HOW LEAKAGE LIMITS THE NUMBER OF INTERLEAVED EXPOSURES

1. The pattern and its premises

A resist film lies under a reversible contrast layer. In each exposure the layer passes light to the resist along narrow parallel lines with period P. Between these lines it passes a smaller dose, the leakage. The layer is then reset, the set of lines is shifted by P/N, and the next exposure follows. After N exposures the shifts have been 0, P/N, 2P/N, ..., (N − 1)P/N, so the lines of all exposures together have period P/N.

Let P be the smallest period that the optics can image. For every N ≥ 2 the final period P/N then lies below that optical limit. This is the sense in which the exposures are called subdiffraction.

The derivation uses four premises.

Premise A, two dose levels. One exposure gives the resist dose 1 on its own lines and dose ε everywhere else, with 0 < ε < 1.

Premise B, full reset. The layer returns to its initial state before each exposure, so every exposure has the same two dose levels.

Premise C, addition. The dose at a point of the resist is the sum of the doses from the N exposures.

Premise D, room for the lines. Each line has width w, and Nw < P. Neighbouring line centres are P/N apart and w < P/N, so the lines do not overlap and an unwritten space remains between them.

The dose unit is the dose that one exposure gives to its own lines. The contrast of the finished pattern is defined as

V = (D_max − D_min) / (D_max + D_min),

where D_max and D_min are the largest and smallest total doses. If the dose unit is changed, both doses are multiplied by the same factor, which cancels in V. The contrast therefore depends on ε and N, and not on the strength of the exposures.

The task is to find the values of N for which the contrast is at least a required value V_r, with 0 < V_r < 1.

2. Three exposures, counted by hand

Take N = 3 and call the exposures a, b and c. Choose one point on a line of each exposure and one point in a space.

PAUSE AND PREDICT. Which doses does the point on a line of exposure b receive from a, from b and from c? What does the point in the space receive?

Answer. Premise A gives each entry, and premise C gives the totals:

Point on a line of a:  1 + ε + ε = 1 + 2ε
Point on a line of b:  ε + 1 + ε = 1 + 2ε
Point on a line of c:  ε + ε + 1 = 1 + 2ε
Point in a space:      ε + ε + ε = 3ε

Two features of this count carry over to any N. The three kinds of line end with the same dose, so the order of the exposures leaves no trace. The space collects leakage from all three exposures, whereas a line collects it from two, because in the remaining exposure it receives its full dose.

3. The two total doses for any N

PAUSE AND PREDICT. Replace 3 by N. How many leakage terms reach a line, and how many reach a space?

Answer. By premise D a point on a line belongs to one exposure. That exposure gives it dose 1, and each of the other N − 1 exposures gives it dose ε. Hence

D_line = 1 + (N − 1)ε.     (1)

A point in a space belongs to no exposure. Each of the N exposures gives it dose ε, so

D_space = Nε.     (2)

Subtracting (2) from (1) gives

D_line − D_space = 1 + Nε − ε − Nε = 1 − ε.     (3)

Since ε < 1, this difference is positive. The lines therefore carry D_max and the spaces carry D_min. The difference does not contain N: a further exposure raises lines and spaces by the same amount ε.

4. A check by dose balance

Equations (1) and (2) can be checked by adding up the dose over one period P in two ways, per unit length of line.

Count first by exposure. One exposure writes a width w with dose 1 and the remaining width P − w with dose ε. All N exposures together deliver

N[w + ε(P − w)].

Count next by place. In the finished pattern one period P contains N lines of width w, with total width Nw, and spaces of total width P − Nw. With (1) and (2) the sum is

Nw[1 + (N − 1)ε] + (P − Nw)Nε.

PAUSE AND PREDICT. Which terms must cancel if the two counts are to agree?

Answer. Expanding the second count gives

Nw + N²wε − Nwε + NPε − N²wε.

The two terms in N² cancel. What remains is Nw − Nwε + NPε = N[w + ε(P − w)], which is the first count. If a line were wrongly credited with N leakage terms in addition to its full dose, the second count would exceed the first by Nwε.

5. The contrast after N exposures

The sum of (1) and (2) is

D_line + D_space = 1 + (N − 1)ε + Nε = 1 + (2N − 1)ε.     (4)

Dividing (3) by (4) gives the contrast after N exposures:

V_N = (1 − ε) / [1 + (2N − 1)ε].     (5)

PAUSE AND PREDICT. Does V_N rise or fall when N grows, and which part of the fraction is responsible?

Answer. The numerator is fixed, and the denominator grows by 2ε with each exposure. The contrast therefore falls with every added exposure. The loss comes from the growing background, since by (3) the dose step between line and space stays the same.

The line width w does not appear in (5). Under premises A to D, narrower lines leave the contrast unchanged. They make room for more lines, but they do not remove the leakage that these lines bring.

6. A form that is linear in N

The dependence on N becomes simpler if the fraction is turned over. From (5),

1/V_N = [1 + (2N − 1)ε] / (1 − ε).

Write the numerator as (1 − ε) + 2Nε. This is the same quantity, because 1 + 2Nε − ε = 1 + (2N − 1)ε. Dividing each part by 1 − ε gives

1/V_N = 1 + 2Nε/(1 − ε).     (6)

PAUSE AND PREDICT. By how much does 1/V change when one more exposure is added?

Answer. Equation (6) is a straight line in N, so each exposure adds the same amount:

1/V_(N+1) − 1/V_N = 2ε/(1 − ε).

The reciprocal contrast thus works as an account. It starts at 1, which is perfect contrast, and every exposure charges the same price 2ε/(1 − ε). The requirement V_N ≥ V_r sets the largest total that may be charged.

7. The limit on N

The requirement is V_N ≥ V_r. Both sides are positive, so taking reciprocals reverses the inequality:

1/V_N ≤ 1/V_r.

Insert (6) and subtract 1 from both sides:

2Nε/(1 − ε) ≤ 1/V_r − 1 = (1 − V_r)/V_r.

PAUSE AND PREDICT. One multiplication now isolates N. Does it reverse the inequality again?

Answer. The factor needed is (1 − ε)/(2ε). It is positive because 0 < ε < 1, so the direction stays as it is. The result is

N ≤ N*,  with  N* = (1 − ε)(1 − V_r) / (2εV_r).     (7)

Each step can be run backwards, so (7) is equivalent to the requirement. Every whole number N ≥ 1 up to N* meets the required contrast, and every larger one misses it.

The number of exposures is a whole number. If N* ≥ 1, the largest permitted number is therefore N* rounded down:

N_max = floor(N*).     (8)

Rounding to the nearest whole number would be wrong whenever it rounds up, because the resulting N would exceed N*. Premise D still applies beside (8): the chosen N must also satisfy N < P/w.

8. When does a single exposure suffice?

PAUSE AND PREDICT. If N* is smaller than 1, what does (7) say about the process?

Answer. No whole number N ≥ 1 then satisfies (7), so even one exposure misses the required contrast. To express the opposite case through V_r, set N* ≥ 1 in (7) and multiply by 2εV_r:

(1 − ε)(1 − V_r) ≥ 2εV_r.

Move the terms with V_r to the right:

1 − ε ≥ V_r(1 − ε + 2ε) = V_r(1 + ε).

Hence at least one exposure is permitted when

V_r ≤ (1 − ε)/(1 + ε).

The right side is V_1 from (5), as it must be. The same step with N* ≥ 2 gives V_r ≤ (1 − ε)/(1 + 3ε) = V_2, which is the condition for any pitch division at all.

9. Can unequal doses beat the limit?

So far every exposure had the same strength. Suppose now that exposure j gives its own lines the dose a_j > 0 and gives all other places the dose εa_j. Let A = a_1 + a_2 + ... + a_N be the sum of the strengths.

PAUSE AND PREDICT. Could a clever division of A among the exposures allow a larger N?

Answer. Count the doses as before. A line of exposure j receives

a_j + ε(A − a_j) = (1 − ε)a_j + εA,

and a space receives εA. The contrast of this line against a space is the difference of the two doses divided by their sum:

C_j = (1 − ε)a_j / [(1 − ε)a_j + 2εA].

With the share s_j = a_j/A, the reciprocal becomes

1/C_j = 1 + 2ε/[(1 − ε)s_j].

A smaller share gives a larger reciprocal and so a lower contrast. The weakest line is the one with the smallest share. The N shares add up to 1, so the smallest of them is at most 1/N. For the weakest line this gives

1/C_weakest ≥ 1 + 2Nε/(1 − ε) = 1/V_N,

and therefore C_weakest ≤ V_N. Equality requires the smallest share to be 1/N, and since the shares add up to 1, all of them must then equal 1/N.

Equal doses are thus the best choice when every line has to reach the contrast V_r against the spaces. Any other division strengthens some lines at the expense of the weakest one. The limit (7) holds for every division of the dose.

10. The leakage budget for a chosen N

The question can also be put the other way round: N is fixed by the wanted period P/N, and the permitted leakage is sought.

PAUSE AND PREDICT. Multiply (7) by 2εV_r and collect the terms with ε. What form do you expect for the largest ε?

Answer. The multiplication gives

2NεV_r ≤ (1 − ε)(1 − V_r) = (1 − V_r) − ε(1 − V_r).

Collecting the terms with ε on the left,

ε[2NV_r + 1 − V_r] ≤ 1 − V_r,

and division by the positive bracket gives

ε ≤ (1 − V_r) / [1 + (2N − 1)V_r].     (9)

This is (5) with the roles of contrast and leakage exchanged. The reason is visible in the boundary case of (7), which can be written as

2N = [(1 − ε)/ε] · [(1 − V_r)/V_r].

The two brackets have the same form, so exchanging ε and V_r leaves the relation unchanged. One formula therefore serves both purposes: insert the leakage to obtain the contrast, or insert the required contrast to obtain the largest leakage.

11. Numerical illustration

Consider a model reversible contrast layer with leakage ε = 0.1, that is 10 percent, and a required contrast V_r = 0.4. For the geometry, assume an optical period P = 240 nm and a line width w = 20 nm. These two lengths are assumed parameters of the model.

PAUSE AND PREDICT. Before reading on, use (7) to estimate N*, and decide how it has to be rounded.

Step 1, the limit. Equation (7) gives

N* = (1 − 0.1)(1 − 0.4) / (2 × 0.1 × 0.4) = 6.75.

Rounding down as in (8) gives N_max = 6 exposures.

Step 2, the doses at the limit. With N = 6, equations (1) and (2) give

D_line = 1.50
D_space = 0.600

in units of the dose that one exposure gives to its own lines. The contrast is

V = (1.50 − 0.600) / (1.50 + 0.600) = 0.429,

which meets the requirement.

Step 3, one exposure more. With N = 7, equation (5) gives V = 0.391, which is below the required 0.4. The lines of this extra exposure would still fit into the period, because their total width would be 140 nm out of 240 nm. It is therefore the leakage, and not the line width, that rules out the extra exposure.

The contrast V_N from (5) is plotted against the number of exposures N for the leakage ε = 0.1 of the example, for half of it and for twice as much; the points mark the whole numbers N for ε = 0.1, and the horizontal line is the required contrast V_r = 0.4. The last point above this line is at N = 6. With less leakage the curve meets the line at a larger N, and with more leakage at a smaller one.

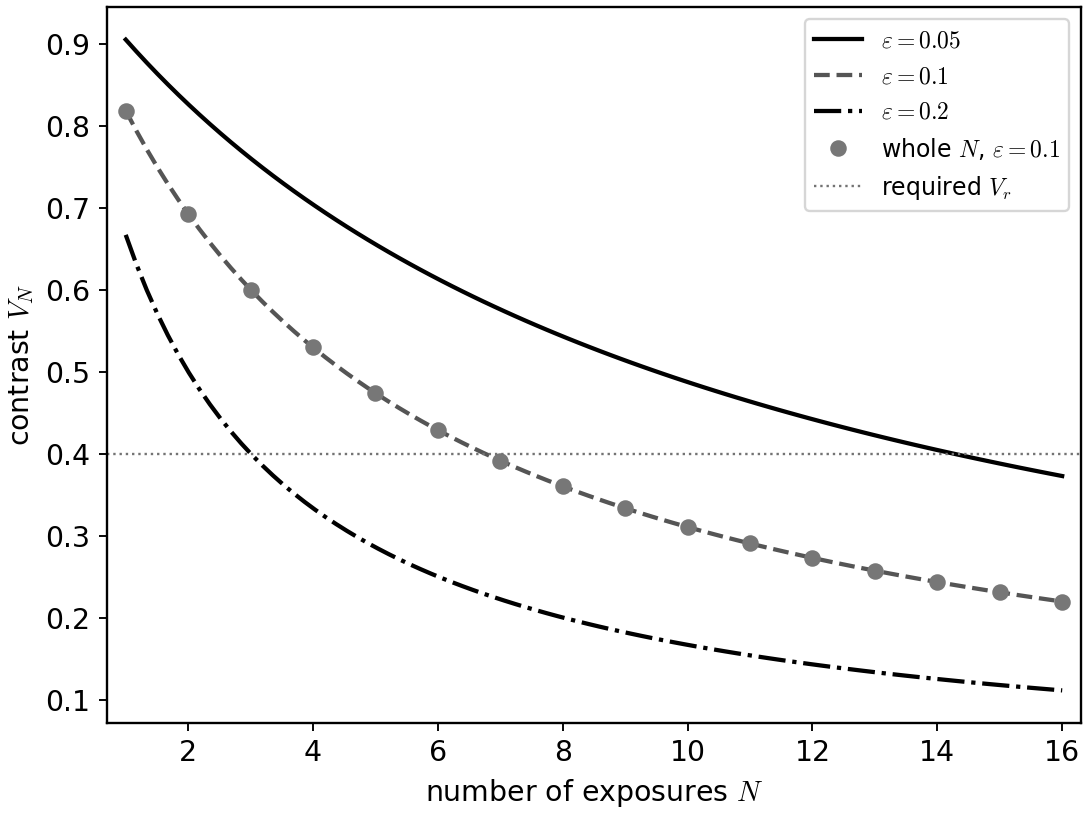

Step 4, the final period. The smallest period that meets the requirement in this model is

P/N_max = 40 nm.

Step 5, the price of the next division. For N = 7, equation (9) permits a leakage of at most 9.68 percent. Lowering the leakage from 10 percent to this value would admit one more exposure and reduce the period to 34.3 nm.